# Self-cooling of a cylinder during rapid vapour withdrawal

A cylinder of liquefied gas delivers vapour, and liquid evaporates to replace it. With no heat from outside, the latent heat is taken from the remaining liquid and from the wall. These notes derive the temperature as a function of the liquid mass left, then the pressure, and then the mass that can be delivered above a set supply pressure.

## 1. Notation and premises

| Symbol | Meaning |
|---|---|
| $M$, $m_v$ | mass of liquid and of vapour in the cylinder |
| $W$, $q=dW/dt$ | mass withdrawn since $t=0$, and mass flow |
| $T$, $p$, $V$ | temperature, absolute pressure, internal volume |
| $u$, $h$, $v$, $s$ | internal energy, enthalpy, volume and entropy per unit mass |
| $L=h_v-h_l$ | specific latent heat |
| $c$ | specific heat capacity of the saturated liquid, defined in (5) |
| $C_w$ | heat capacity of the coupled wall, in J/K |
| $\dot Q$ | heat flow from the surroundings, positive inward |

Subscripts $l$ and $v$ mark saturated liquid and saturated vapour. Subscript 0 marks $t=0$. The temperature drop is $\theta=T_0-T$, positive for cooling.

- **P1, equilibrium.** The cylinder is rigid and holds one pure substance as liquid and vapour, with $M>0$ and $m_v>0$. The temperature lies between the triple point and the critical point. Both phases share one temperature $T$, and $p$ is the saturation pressure $p(T)$. Kinetic and gravitational energies are omitted.
- **P2, outflow.** Saturated vapour leaves, with no entrained liquid, and nothing enters. The boundary of the system lies upstream of the valve, so throttling takes place outside it.
- **P3, constant coefficients.** $L$, $c$ and $C_w$ are constants, with $L>0$, $c>0$ and $C_w\ge0$. The coupled wall is the part of the vessel that has the temperature $T$ of the contents. The rest of the vessel counts as surroundings.
- **P4, rapid withdrawal.** No heat enters during the withdrawal: $\dot Q=0$.
- **P5, vapour inventory dropped.** The stored vapour is left out of the heat capacity, and the change of its mass is left out of the mass balance.

Section 2 uses P1, P2 and the definition of $C_w$. Section 6 relaxes P4, and Section 7 relaxes P5.

## 2. Energy balance of the open cylinder

**Step 1: mass.** What leaves is what the two phases lose together:

$$dW=-(dM+dm_v). \tag{1}$$

**Step 2: first law.** Take the contents and the coupled wall as the system. A departing mass $dW$ carries the internal energy $u_v\,dW$. Pushing it across the boundary costs the flow work $p\,v_v\,dW$. The two add to $h_v\,dW$. The vessel is rigid, so no other work is done. With $U$ the internal energy of the contents,

$$dU+C_w\,dT=\dot Q\,dt-h_v\,dW. \tag{2}$$

**Step 3: energy of the contents.** The two phases fill the vessel, and $u=h-pv$ holds in each. Hence

$$V=Mv_l+m_vv_v,\qquad U=Mh_l+m_vh_v-pV. \tag{3}$$

Differentiate $U$ at fixed $V$:

$$dU=h_l\,dM+h_v\,dm_v+M\,dh_l+m_v\,dh_v-V\,dp.$$

Insert $V$ from (3) in the last term and group by phase:

$$dU=h_l\,dM+h_v\,dm_v+M\,(dh_l-v_l\,dp)+m_v\,(dh_v-v_v\,dp). \tag{4}$$

**Step 4: heat capacities along saturation.** By P1, each specific property is a function of $T$ along the saturation curve. Define

$$c=\frac{dh_l}{dT}-v_l\frac{dp}{dT},\qquad c_g=\frac{dh_v}{dT}-v_v\frac{dp}{dT}. \tag{5}$$

Since $dh=T\,ds+v\,dp$, these equal $T\,ds_l/dT$ and $T\,ds_v/dT$. Each is the heat per unit mass and per kelvin that keeps its phase saturated while it warms. The two brackets in (4) become $c\,dT$ and $c_g\,dT$.

**Step 5: combine.** Put (1), (4) and (5) into (2):

$$h_l\,dM+h_v\,dm_v+(Mc+m_vc_g+C_w)\,dT=\dot Q\,dt+h_v\,dM+h_v\,dm_v.$$

The terms $h_v\,dm_v$ cancel. The terms in $dM$ combine to $(h_v-h_l)\,dM=L\,dM$. Thus

$$(Mc+m_vc_g+C_w)\,dT=L\,dM+\dot Q\,dt. \tag{6}$$

The enthalpies enter through their difference and their derivatives, so the choice of enthalpy zero has dropped out. Evaporation means $dM<0$, which makes $L\,dM$ a heat sink.

## 3. The cooling law

**Step 6: reduce.** P4 removes $\dot Q\,dt$. P5 removes $m_vc_g$ and turns (1) into $W=M_0-M$. Write the heat capacity of liquid and wall as

$$C=Mc+C_w,\qquad C_0=M_0c+C_w,\qquad C=C_0-cW.$$

Equation (6) becomes

$$(Mc+C_w)\,dT=L\,dM. \tag{7}$$

Since $dT/dM=L/C>0$, the temperature falls as liquid is used.

**Step 7: integrate.** $C$ is positive, so (7) may be divided by it. By P3 the coefficients are constant. Integrate from $(M_0,T_0)$ to $(M,T)$:

$$T-T_0=\int_{M_0}^{M}\frac{L\,dM'}{M'c+C_w}=\frac{L}{c}\Big[\ln(M'c+C_w)\Big]_{M_0}^{M}.$$

Change the sign on both sides:

$$\boxed{\,T_0-T=\frac{L}{c}\,\ln\frac{M_0c+C_w}{Mc+C_w}\,} \tag{8}$$

Equation (8) holds under P1–P5, that is, while liquid remains and $T$ stays above the triple point. The ratio $L/c$ is a temperature and sets the scale of the drop. Call the right side $\theta_{\rm ad}$, the adiabatic drop, and abbreviate

$$x=\ln\frac{C_0}{C},\qquad \theta_{\rm ad}=\frac{L}{c}\,x,\qquad dx=-\frac{c\,dM}{C}. \tag{9}$$

## 4. Consequences

**Flow history.** Time does not appear in (8). Two withdrawals of the same mass from the same initial state give the same drop, provided both satisfy P1–P5. Several tools on one cylinder therefore act through the sum of the masses they draw.

**Cooling rate.** Divide (7) by $dt$ and use $dM/dt=-q$:

$$\frac{d\theta}{dt}=\frac{Lq}{Mc+C_w}. \tag{10}$$

The numerator is the power taken up by evaporation. The denominator shrinks as liquid is used. At constant flow the cooling therefore speeds up, and a partly used cylinder cools faster than a full one.

**Small withdrawals.** Put $y=cW/C_0$, so that $0\le y<1$ and $x=-\ln(1-y)$. The logarithmic series gives

$$\theta_{\rm ad}=\frac{LW}{C_0}\left(1+\frac{y}{2}+\frac{y^2}{3}+\dots\right).$$

The leading term is the latent heat divided by the initial heat capacity. In Step 7 the denominator of the integrand lies between $C$ and $C_0$, so

$$\frac{LW}{C_0}\le\theta_{\rm ad}\le\frac{LW}{C}. \tag{11}$$

**Role of the wall.** In (8) the wall acts as an extra liquid mass $C_w/c$ that does not evaporate. At fixed $M_0$ and $M<M_0$,

$$\frac{\partial\theta_{\rm ad}}{\partial C_w}=\frac{L}{c}\left(\frac1{C_0}-\frac1C\right)=-\frac{LW}{C_0C}<0.$$

More coupled wall means less cooling. The largest drop belongs to $C_w=0$ and equals $(L/c)\ln(M_0/M)$.

**Heat budget.** Integrate (7) term by term, with $d\theta=-dT$:

$$LW=C_w\theta+c\int_0^{\theta}M\,d\theta'.$$

The wall supplies the fraction $C_w\theta/(LW)$ of the latent heat. The liquid supplies the rest.

**Inverse form.** From (9), $C=C_0e^{-c\theta/L}$. With $W=(C_0-C)/c$, the mass withdrawn at a given drop is

$$W=\left(M_0+\frac{C_w}{c}\right)\left(1-e^{-c\theta/L}\right). \tag{12}$$

## 5. Pressure and deliverable mass

Two further premises connect the temperature to the supply.

- **P6, equation of state.** The volume change on evaporation follows the ideal-gas form $v_v-v_l=R_sT/p$. Here $R_s=k_B/m_{\rm mol}$, with $k_B$ the Boltzmann constant and $m_{\rm mol}$ the mass of one molecule. The liquid volume $v_l$ is constant.
- **P7, supply limit.** The tools receive their set flows while $p\ge p_*$, where $p_*<p_0$ is fixed.

For two phases of a pure substance in equilibrium, the Clapeyron equation holds:

$$\frac{dp}{dT}=\frac{L}{T\,(v_v-v_l)}. \tag{13}$$

With P6 it reads $d\ln p/dT=L/(R_sT^2)$. Integrate at constant $L$:

$$p=p_0\exp\left[-\frac{L}{R_s}\left(\frac1T-\frac1{T_0}\right)\right]. \tag{14}$$

The pressure rises with $T$, and $T$ falls with $W$. The pressure therefore falls steadily during the withdrawal and crosses $p_*$ at most once. Set $p=p_*$ in (14) and solve for the temperature:

$$T_*=\left[\frac1{T_0}+\frac{R_s}{L}\ln\frac{p_0}{p_*}\right]^{-1},\qquad \theta_*=T_0-T_*. \tag{15}$$

Insert $\theta_*$ in (12). For $N$ tools that each draw a constant flow $q_1$, the total is $q=Nq_1$, and

$$W_*=\frac{C_0}{c}\left(1-e^{-c\theta_*/L}\right),\qquad t_*=\frac{W_*}{Nq_1}. \tag{16}$$

P1 requires $W_*<M_0$, which rearranges to $M_0c>C_w\,(e^{c\theta_*/L}-1)$. When this holds, the supply limit is reached with liquid still in the cylinder. The deliverable mass $W_*$ does not depend on $N$, and the running time varies as $1/N$.

## 6. What "rapid" means

Replace P4 by a linear heat input, $\dot Q=G\,(T_0-T)$. The surroundings stay at $T_0$, and the conductance $G>0$ is constant. Let $q$ be constant and keep P5. Equation (6) becomes

$$C\,\frac{d\theta}{dt}=Lq-G\theta,\qquad C=C_0-cqt.$$

By (9), $dx/dt=cq/C$. Changing the variable from $t$ to $x$ makes the coefficients constant:

$$\frac{d\theta}{dx}=\frac{L}{c}-\beta\theta,\qquad \beta=\frac{G}{cq}.$$

Multiply by $e^{\beta x}$, so that $d(\theta e^{\beta x})/dx=(L/c)\,e^{\beta x}$. Integrate from $\theta=0$ at $x=0$ and use $L/(c\beta)=Lq/G$. The drop with heating is

$$\theta_G=\frac{Lq}{G}\left(1-e^{-\beta x}\right)=\frac{Lq}{G}\left[1-\left(\frac{C}{C_0}\right)^{\beta}\right]. \tag{17}$$

Compare with (8) at the same liquid mass. Define $b=\beta x=G\theta_{\rm ad}/(Lq)$. Then

$$\frac{\theta_G}{\theta_{\rm ad}}=\frac{1-e^{-b}}{b}=\int_0^1e^{-bz}\,dz.$$

For $bz\ge0$, $1-bz\le e^{-bz}\le1$. Integrating these inequalities over $z$ gives

$$1-\frac b2\le\frac{\theta_G}{\theta_{\rm ad}}\le1. \tag{18}$$

So (8) is an upper bound on the drop, and heating lowers the drop by a fraction of at most $b/2$. Withdrawal is rapid when $b\ll1$: the heat input at the adiabatic drop, $G\theta_{\rm ad}$, is then small against the evaporation load $Lq$. In the limit $G\to0$, (17) returns (8).

Equation (17) also gives $\theta_G<Lq/G$. The supply limit is therefore not reached if $q\le q_c$, where

$$q_c=\frac{G\theta_*}{L}. \tag{19}$$

For $q>q_c$, setting $\theta_G=\theta_*$ gives $(C/C_0)^{\beta}=1-q_c/q$. Provided liquid remains, the limit is reached at

$$t_G=\frac{C_0}{cq}\left[1-\left(1-\frac{q_c}{q}\right)^{1/\beta}\right]. \tag{20}$$

## 7. Size of the vapour terms

Restore $\dot Q=0$, keep P6, and examine the two terms that P5 removed.

**Heat capacity.** Subtract the two definitions in (5) and use (13):

$$c_g-c=\frac{dL}{dT}-(v_v-v_l)\frac{dp}{dT}=\frac{dL}{dT}-\frac{L}{T}.$$

At constant $L$ this gives $c_g=c-L/T$. Define $\varepsilon=m_vc_g/C$. Equation (6) reads $C(1+\varepsilon)\,dT=L\,dM$, and by (9) this is $d\theta_{\rm ad}=(1+\varepsilon)\,d\theta$. If $|\varepsilon|\le\delta<1$ along the path, integration gives

$$|\theta_{\rm ad}-\theta|\le\delta\,\theta. \tag{21}$$

A value of $\delta$ follows without solving for the path. From P6 and (14),

$$\frac{dv_v}{dT}=\frac{R_s}{p}\left(1-\frac{L}{R_sT}\right).$$

If $L>R_sT_0$, this is negative for $T\le T_0$, so $v_v$ grows on cooling. Then $m_v\le V/v_v(T_0)$. Also $C\ge C_w$. For $C_w>0$ one may therefore take

$$\delta=\frac{V\,\max|c_g|}{v_v(T_0)\,C_w}, \tag{22}$$

with the maximum taken over the temperatures passed.

**Mass.** From (1) and (3),

$$W=(M_0-M)+(m_{v0}-m_v),\qquad m_v=\frac{V-Mv_l}{v_v}. \tag{23}$$

The second bracket in $W$ is the term dropped. It contains two opposing effects: the falling liquid level enlarges the vapour space, and cooling lowers the vapour density.

## 8. Illustration: hydrogen bromide supply to several etchers

One cylinder feeds 8 etchers at once, each drawing 0.1 g/s. It has an internal volume of 0.025 m³ and starts at 293 K with 30 kg of liquid. The molecular mass of HBr is taken as 80.9 amu.

The fluid is a model of the hydrogen bromide charge that obeys P1–P3 and P6 over the temperatures reached. The parameters in the table are assumed round values. All results below belong to this model and are not data on hydrogen bromide.

| Assumed parameter | Value |
|---|---|
| latent heat $L$ | 200 kJ/kg |
| liquid heat capacity $c$ | 0.8 kJ/(kg K) |
| liquid density $1/v_l$ | 1800 kg/m³ |
| initial saturation pressure $p_0$ | 2 MPa |
| coupled wall heat capacity $C_w$ | 15 kJ/K |
| supply limit $p_*$ | 1.5 MPa |
| conductance to the surroundings $G$, for Section 6 | 2 W/K |

**Scales.** The total flow is $q=$ 0.80 g/s, and the evaporation load is $Lq=$ 160 W. The initial heat capacity is $C_0=$ 39 kJ/K, and $L/c=$ 250 K. By (10) the cylinder starts to cool at 0.246 K per minute.

**Supply limit.** With $R_s=$ 103 J/(kg K), equation (15) gives $T_*=$ 280.8 K, a drop of $\theta_*=$ 12.2 K. Equation (16) gives

- deliverable mass $W_*=$ 2.32 kg, or 7.7 % of the initial liquid;
- running time $t_*=$ 48.2 min;
- liquid left at the limit $M_*=M_0-W_*=$ 27.7 kg.

**Course of the withdrawal.** The columns follow from $W=qt$, the lower bound in (11), equation (8), equation (14) at $T_0-\theta_{\rm ad}$, and equation (17). The last row is $t=t_*$.

| $t$ (min) | $W$ (kg) | $LW/C_0$ (K) | $\theta_{\rm ad}$ (K) | $p$ (MPa) | $\theta_G$ (K) |
|---|---|---|---|---|---|
| 12.0 | 0.58 | 2.95 | 2.97 | 1.87 | 2.92 |
| 24.0 | 1.15 | 5.91 | 5.98 | 1.74 | 5.76 |
| 36.0 | 1.73 | 8.86 | 9.02 | 1.62 | 8.53 |
| 48.2 | 2.32 | 11.87 | 12.16 | 1.50 | 11.28 |

**Wall.** Up to $t_*$ evaporation takes 463 kJ, of which the wall supplies 39 %. With $C_w=0$ the same withdrawal would cool the liquid by 20.1 K.

**Check of P5.** Here $L/(R_sT_0)=$ 6.64, which exceeds 1, so (22) applies. Between $T_0$ and $T_*$, $c_g$ falls from 117 to 88 J/(kg K). Hence $\delta=$ 1.3 %, which by (21) bounds the relative effect of the vapour heat capacity on the drop. Equation (23) gives a vapour mass of 0.534 kg at the start and 0.486 kg at $(M_*,T_*)$. The difference is 2.1 % of $W_*$.

**Check of P4.** At $t_*$, $b=$ 0.152. By (18), heating lowers the drop by at most 7.6 %; equation (17) gives 7.2 %. By (20) the running time becomes $t_G=$ 52.2 min, longer than $t_*$ by 8.3 %.

**Number of etchers.** Equation (19) gives $q_c=$ 0.122 g/s, which lies between the demand of one etcher and that of two. With the assumed heat input, the model cylinder holds a single etcher above $p_*$ as long as liquid remains. With all 8 running, it reaches $p_*$ in less than an hour, with more than nine tenths of its liquid unused.

The plot below shows the drop against the mass withdrawn: the adiabatic law (8), which is the same for every flow, and the heated result (17) for one, two and 8 etchers, with $G=$ 2 W/K and $q_1=$ 0.1 g/s. With 8 etchers the drop stays close to $\theta_{\rm ad}$ and reaches $\theta_*$ just beyond $W_*$, while two etchers reach it only at $W=$ 3.5 kg. With one etcher the drop levels off toward $Lq_1/G=$ 10.0 K, short of $\theta_*=$ 12.2 K.

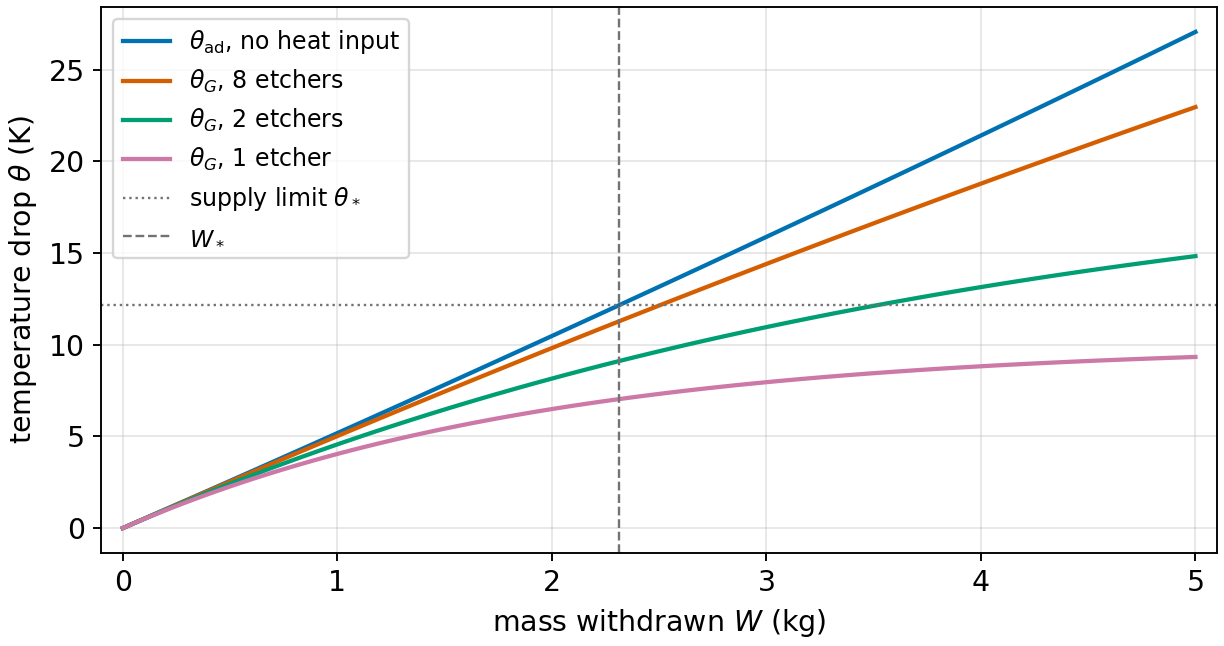

